\section*{Minimum reflux for a recovered gas: silane from disilane}

I treat a recovered gas as a binary mixture and ask for the smallest reflux ratio that separates it in a column. These premises hold throughout. The column is steady and its stages are equilibrium stages. The molar flows of liquid and vapour are constant within each section (constant molar overflow). The relative volatility $\alpha>1$ is constant. The feed is a saturated liquid, the condenser is total, and the reflux returns as saturated liquid.

I write $x$ and $y$ for the mole fractions of the light component in liquid and vapour. The feed, distillate and bottoms have flows $F$, $D$, $B$ and light fractions $x_F$, $x_D$, $x_B$, with $0<x_B<x_F<x_D<1$. The reflux ratio is $R=L/D$, where $L$ is the liquid flow above the feed. Stages are numbered from the top, and the liquid $x_n$ and vapour $y_n$ leaving stage $n$ are in equilibrium. A partial reboiler counts as the last stage.

\subsection*{Problem 1. The equilibrium curve}

The relative volatility is defined by
\begin{equation}
\alpha=\frac{y/(1-y)}{x/(1-x)} .
\label{eq:alpha}
\end{equation}
Find the equilibrium vapour $y^*(x)$, its inverse, its distance from the diagonal and its curvature.

\paragraph{Solution.} I solve \eqref{eq:alpha} for $y$ and, separately, for $x$:
\begin{equation}
y^*(x)=\frac{\alpha x}{1+(\alpha-1)x},\qquad
x=\frac{y}{\alpha-(\alpha-1)y}.
\label{eq:eq}
\end{equation}
Subtracting $x$ from the first expression gives
\begin{equation}
y^*(x)-x=\frac{(\alpha-1)x(1-x)}{1+(\alpha-1)x},
\label{eq:gap}
\end{equation}
which is positive for $0<x<1$. Two differentiations give
\begin{equation}
\frac{dy^*}{dx}=\frac{\alpha}{[1+(\alpha-1)x]^2},\qquad
\frac{d^2y^*}{dx^2}=-\frac{2\alpha(\alpha-1)}{[1+(\alpha-1)x]^3}.
\end{equation}
The curve therefore rises, lies above the diagonal and is strictly concave.

\subsection*{Problem 2. The two operating lines}

Find the relation between the liquid $x_n$ falling from a stage and the vapour $y_{n+1}$ rising to it, above and below the feed. Show where the two lines meet.

\paragraph{Solution.} Above the feed I draw a balance around the condenser and the top $n$ stages. The vapour flow is $V=L+D=(R+1)D$, and the light component obeys $Vy_{n+1}=Lx_n+Dx_D$. Division by $V$ gives the rectifying line
\begin{equation}
y_r(x)=\frac{Rx+x_D}{R+1}.
\label{eq:rect}
\end{equation}
A saturated-liquid feed joins the liquid and leaves the vapour flow unchanged. Below the feed the liquid flow is thus $L'=L+F$ and the vapour flow is still $V$. A balance around the bottom of the column gives the stripping line
\begin{equation}
y_s(x)=\frac{L'x-Bx_B}{V}.
\label{eq:strip}
\end{equation}
Since $F=D+B$, I have $L'-V=B$. Hence $y_s(x_B)=x_B$, and the slope $L'/V$ exceeds 1, whereas the slope $R/(R+1)$ of the rectifying line is below 1.

For the intersection I subtract the two balances at equal $x$ and $y$:
\begin{equation}
0=(L-L')x+Dx_D+Bx_B=-Fx+Fx_F .
\end{equation}
The lines meet at $x=x_F$ for every $R$. To the right of $x_F$ the stripping line lies above the rectifying line, because it is the steeper one.

\subsection*{Problem 3. The reflux needed at one composition}

A step down the column lowers the light fraction at a liquid composition $x$ when the operating line lies below the equilibrium curve there. Find the reflux ratio $\rho(x)$ that the column must exceed for this to hold on the rectifying line.

\paragraph{Solution.} The condition $y_r(x)<y^*(x)$ reads $Rx+x_D<(R+1)y^*$. I collect the terms in $R$ and divide by $y^*-x$, which is positive by \eqref{eq:gap}:
\begin{equation}
R>\rho(x),\qquad \rho(x)=\frac{x_D-y^*(x)}{y^*(x)-x}.
\label{eq:rhodef}
\end{equation}
With \eqref{eq:eq} the numerator becomes
\begin{equation}
x_D-y^*=\frac{x_D(1-x)-\alpha x(1-x_D)}{1+(\alpha-1)x}.
\end{equation}
The denominator $1+(\alpha-1)x$ cancels against that of \eqref{eq:gap}. After division by $x(1-x)$,
\begin{equation}
\rho(x)=\frac{1}{\alpha-1}\left[\frac{x_D}{x}-\frac{\alpha(1-x_D)}{1-x}\right].
\label{eq:rho}
\end{equation}
Equality $R=\rho(x)$ means that line and curve meet at $x$. Such a meeting point is a pinch.

\subsection*{Problem 4. The composition that sets the limit}

Find the largest value of $\rho(x)$ on the rectifying range $x_F\le x\le x_D$.

\paragraph{Solution.} I differentiate \eqref{eq:rho}:
\begin{equation}
\frac{d\rho}{dx}=-\frac{1}{\alpha-1}\left[\frac{x_D}{x^2}+\frac{\alpha(1-x_D)}{(1-x)^2}\right]<0 .
\end{equation}
The function falls strictly from $\rho(x_F)$ at the feed to $\rho(x_D)=-1$ at the distillate composition. Its maximum is therefore at the feed. If $R>\rho(x_F)$, then $R>\rho(x)$ on the whole range, and the rectifying line stays below the curve. As $R$ is lowered, the first contact is at $x_F$. This is the feed pinch, and here it follows from the constant relative volatility instead of being assumed.

\subsection*{Problem 5. From the pinch to the minimum reflux}

I count the separation as reached when stepping from $y_1=x_D$ gives a liquid with $x_n\le x_B$ after finitely many stages. Show that the infimum of the reflux ratios that achieve this is
\begin{equation}
R_{\min}=\frac{1}{\alpha-1}\left[\frac{x_D}{x_F}-\frac{\alpha(1-x_D)}{1-x_F}\right]
\quad\text{if } x_D>y^*(x_F),
\label{eq:rmin}
\end{equation}
and zero otherwise.

\paragraph{Solution.} The right-hand side of \eqref{eq:rmin} is $\rho(x_F)$, and by \eqref{eq:rhodef} it is positive exactly when $x_D>y^*(x_F)$.

\emph{Above the limit.} Let $R>0$ and $R>\rho(x_F)$. By Problem 4 the difference $y^*-y_r$ is positive on $[x_F,x_D]$. It is continuous, so it has a positive smallest value $g$ there. Each step with $x_n\ge x_F$ lowers the vapour fraction by
\begin{equation}
y_n-y_{n+1}=y^*(x_n)-y_r(x_n)\ge g ,
\end{equation}
so the liquid passes $x_F$ after finitely many stages. I then change to the stripping line. At $x_B$ this line is on the diagonal, below the curve, and at $x_F$ it coincides with the rectifying line, again below the curve. A chord whose ends lie below a concave curve lies below it throughout. The same argument with a positive smallest gap on $[x_B,x_F]$ brings the liquid to $x_B$ in finitely many further stages.

\emph{At or below the limit.} Let $0<R\le\rho(x_F)$. Since $\rho$ is continuous and falls to $-1$, there is a pinch $x_p$ with $x_F\le x_p<x_D$ and $\rho(x_p)=R$. From $\rho(x_p)>0$ I get $y_1=x_D>y^*(x_p)$, so $x_1>x_p$. If $x_n>x_p$, then
\begin{equation}
y_{n+1}\ge y_r(x_n)>y_r(x_p)=y^*(x_p),
\end{equation}
and hence $x_{n+1}>x_p$. The first inequality covers a change to the stripping line at any stage, because that line is the higher one to the right of $x_F$. No number of stages brings the liquid down to $x_F$, and none brings it to $x_B$. For $R=0$ and $\rho(x_F)>0$ the rectifying line is the constant $x_D$. The vapour fraction then never falls below $x_D$, and the liquid stays above $x_F$.

Together the two parts prove \eqref{eq:rmin}. If $\rho(x_F)\le0$, every $R>0$ suffices and the infimum is zero. The bottoms composition $x_B$ does not enter $R_{\min}$.

\subsection*{Problem 6. Dependence on the relative volatility}

Hold $x_F$ and $x_D$ fixed. Find how $R_{\min}$ behaves when $\alpha$ tends to 1, and the relative volatility $\alpha_0$ at which it reaches zero.

\paragraph{Solution.} In \eqref{eq:rmin} I write $\alpha=1+(\alpha-1)$ inside the bracket and separate the two parts:
\begin{equation}
R_{\min}=\frac{C}{\alpha-1}-h,\qquad
C=\frac{x_D-x_F}{x_F(1-x_F)},\qquad
h=\frac{1-x_D}{1-x_F}.
\label{eq:split}
\end{equation}
The constant $C$ is positive and does not depend on $\alpha$. Therefore
\begin{equation}
\lim_{\alpha\to1}(\alpha-1)R_{\min}=C ,
\end{equation}
and at fixed purities the minimum reflux grows as $1/(\alpha-1)$.

Setting the bracket in \eqref{eq:rmin} to zero gives
\begin{equation}
\alpha_0=\frac{x_D(1-x_F)}{x_F(1-x_D)},\qquad
R_{\min}=h\,\frac{\alpha_0-\alpha}{\alpha-1}\quad(1<\alpha<\alpha_0).
\label{eq:alpha0}
\end{equation}
Since $x_D>x_F$, $\alpha_0$ exceeds 1, so the limit $\alpha\to1$ lies inside the range of \eqref{eq:rmin}. For $\alpha\ge\alpha_0$ a single equilibrium step from $x_D$ already gives a liquid at or below $x_F$.

\subsection*{Problem 7. Silane separated from disilane}

A recovered stream with silane fraction $x_F=0.8$, the rest disilane, is to give a distillate with $x_D=0.9999$ and bottoms with $x_B=0.01$. I model silane as the light component with an assumed constant relative volatility $\alpha=100$ over disilane. Find the minimum reflux, the fraction of the silane recovered and the vapour flow per mole of feed. Compare with a hypothetical pair of assumed relative volatility 1.1 at the same purities.

\paragraph{Solution.} First I check which case of Problem 5 applies. The vapour in equilibrium with the feed has $y^*(x_F)=0.9975$, which is below $x_D$. Equivalently, $\alpha$ is below $\alpha_0=2500$. The positive branch holds, and
\begin{equation}
R_{\min}=\frac{1}{\alpha-1}\left[\frac{x_D}{x_F}-\frac{\alpha(1-x_D)}{1-x_F}\right]=0.0121.
\end{equation}

The overall balances $F=D+B$ and $Fx_F=Dx_D+Bx_B$ give
\begin{equation}
\frac{D}{F}=\frac{x_F-x_B}{x_D-x_B}=0.7981.
\end{equation}
The recovered fraction of the silane is $Dx_D/(Fx_F)$, or 99.75 per cent. The vapour flow at minimum reflux is
\begin{equation}
\frac{V}{F}=(R_{\min}+1)\frac{D}{F}=0.8077.
\end{equation}

For the hypothetical pair the same formulas give $R_{\min}=12.49$ and $V/F=10.77$. The constants in \eqref{eq:split} are the same for both pairs, $C=1.2494$ and $h=0.00050$. The whole difference in reflux thus comes from the factor $1/(\alpha-1)$. All these results belong to the model with its assumed volatilities.

The minimum reflux follows the straight line $C/(\alpha-1)$ over most of the range and drops away from it as $\alpha$ approaches $\alpha_0$. Both are plotted against $\alpha-1$ on logarithmic axes, with $x_F=0.8$ and $x_D=0.9999$ held fixed. The vertical lines mark the two pairs, which both lie where the curves nearly coincide.

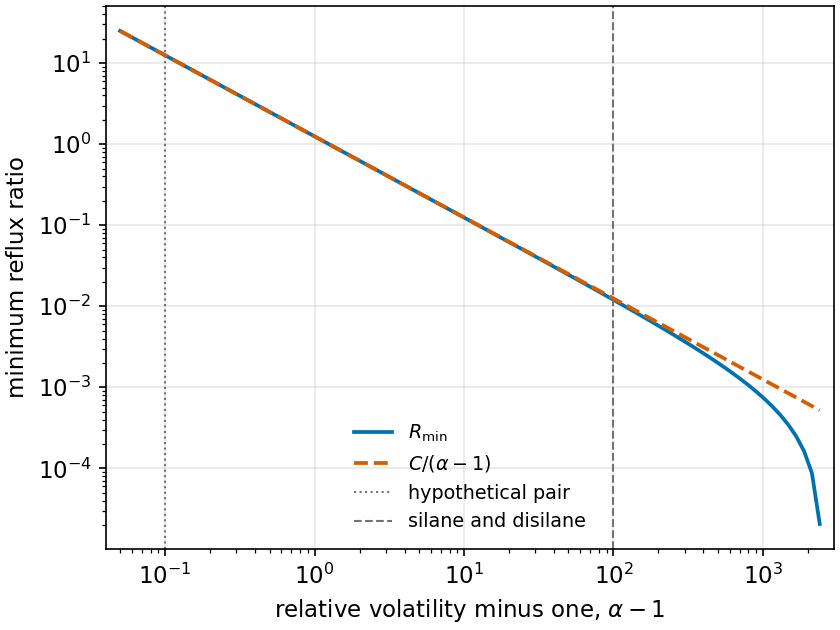

\subsection*{Problem 8. The silane column stage by stage}

Step through the model column of Problem 7 at twice the minimum reflux, at the minimum and at half the minimum. Check that the outcomes agree with \eqref{eq:rmin}.

\paragraph{Solution.} I start from $y_1=x_D$. From each $y_n$ I obtain $x_n$ with the inverse in \eqref{eq:eq}, then $y_{n+1}$ from the rectifying line while $x_n\ge x_F$ and from the stripping line afterwards. With flows per mole of feed, \eqref{eq:strip} has $L'/F=1+RD/F$, $B/F=1-D/F$ and $V/F=(R+1)D/F$. At $R=2R_{\min}$ the steps are

\begin{center}
\begin{tabular}{ccc}
\hline
$n$ & $y_n$ & $x_n$ \\
\hline
1 & 0.99990 & 0.99010 \\
2 & 0.99967 & 0.96786 \\
3 & 0.99914 & 0.92089 \\
4 & 0.99803 & 0.83516 \\
5 & 0.99600 & 0.71353 \\
6 & 0.88734 & 0.07301 \\
7 & 0.08858 & 0.00097 \\
\hline
\end{tabular}
\end{center}

The liquid passes the feed composition on stage 5 and the bottoms specification on stage 7. Seven equilibrium stages, the reboiler included, complete the separation in the model.

At $R=R_{\min}$ I remain on the rectifying line. Combining \eqref{eq:rect} with the inverse in \eqref{eq:eq} gives the step
\begin{equation}
x_{n+1}=\frac{Rx_n+x_D}{\alpha(R+1)-(\alpha-1)(Rx_n+x_D)} .
\label{eq:map}
\end{equation}
It leads to $x_{10}=0.8629$ and $x_{20}=0.8061$. The liquid approaches $x_F$ from above without reaching it, as Problem 5 requires.

At $R=R_{\min}/2$ the line meets the curve before the feed composition. The root of $y_r(x)=y^*(x)$ between $x_F$ and $x_D$ is $x_p=0.9764$. The liquid stays richer in silane than this pinch however many stages I add, so the feed composition is out of reach. The three cases are consistent with \eqref{eq:rmin}: the separation fails at half the minimum and at the minimum, and succeeds at twice the minimum.